An ion beam of about 1 keV is to polish an amorphous semiconductor surface carrying a shallow ripple of 200 nm wavelength, whose height $h$ varies along the beam's projection. The ripple must shrink to a tenth before 600 nm of material is gone. The stage tilts in 5° steps, and the chamber geometry favours the most oblique setting that works. The curves come from a long-wave continuum model with rough typical parameters; $h_{xx}$ is the surface curvature along the projected beam.

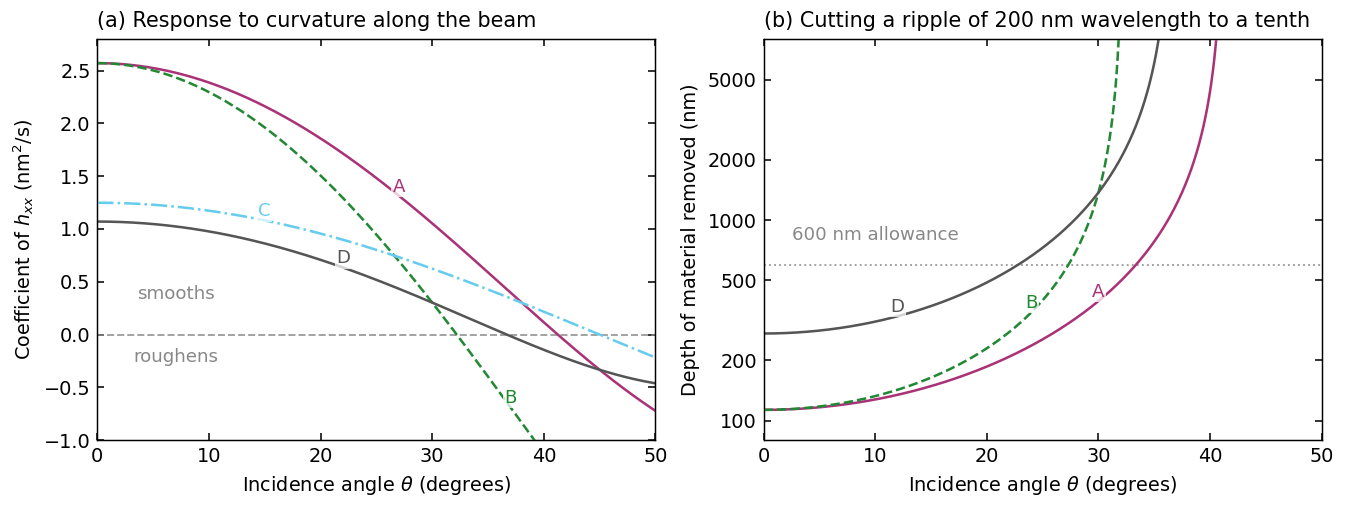

**Task.** Match A–D to these models, then choose the tilt.

1. Recoil drift alone: ions push atoms forward along the surface.
2. Drift with some recoils lost at oblique incidence, plus sputtering.
3. Model 2 plus stress-driven flow in the damaged layer, whose base lies directly beneath the surface.
4. Model 3 with the base shifted sideways along the beam.

**Reasoning**

Start with the letter missing from panel (b). A model that only moves atoms around removes none, so it has no removal depth to plot: C is model 1.

In panel (a), two of the remaining curves start from the same point at 0°. A beam coming straight down cannot shift the layer's base sideways, so models 3 and 4 must agree there. That leaves D as model 2.

To separate A from B, find where each meets D. At such a crossing, stress flow contributes nothing to the curvature response. In a layer of even thickness the flow varies as $\sin 2\varphi$, where $\varphi$ is the local incidence angle. It is greatest at 45°, where a small change of slope leaves it unchanged, so the contribution vanishes there. A meets D at that angle and is model 3. With a shifted base, the layer is thicker on slopes facing the beam, and these carry extra material towards the crests. The smoothing contribution then runs out sooner, as B's earlier crossing with D shows. B is model 4.

**Choosing the tilt**

If you don't know whether stress flow acts in your material, the setting must satisfy A, B and D together. Follow the 600 nm line in panel (b) from the left: the first curve to rise through it sets the limit. It isn't B, although B is the first to turn to roughening in panel (a). Below the B–D crossing, stress flow speeds up smoothing in either form, so the costliest case is the one without it.

The largest 5° step still under the line for all three curves is **20°**. At 25°, A and B pass but D fails, so that setting relies on stress flow to make up the shortfall. A third of the strength assumed here would be enough in either form, but you would need to know that your material provides it.

The choice holds for small slopes and a surface that receives no impurities. Since the parameters are rough, 20° is the setting to test first.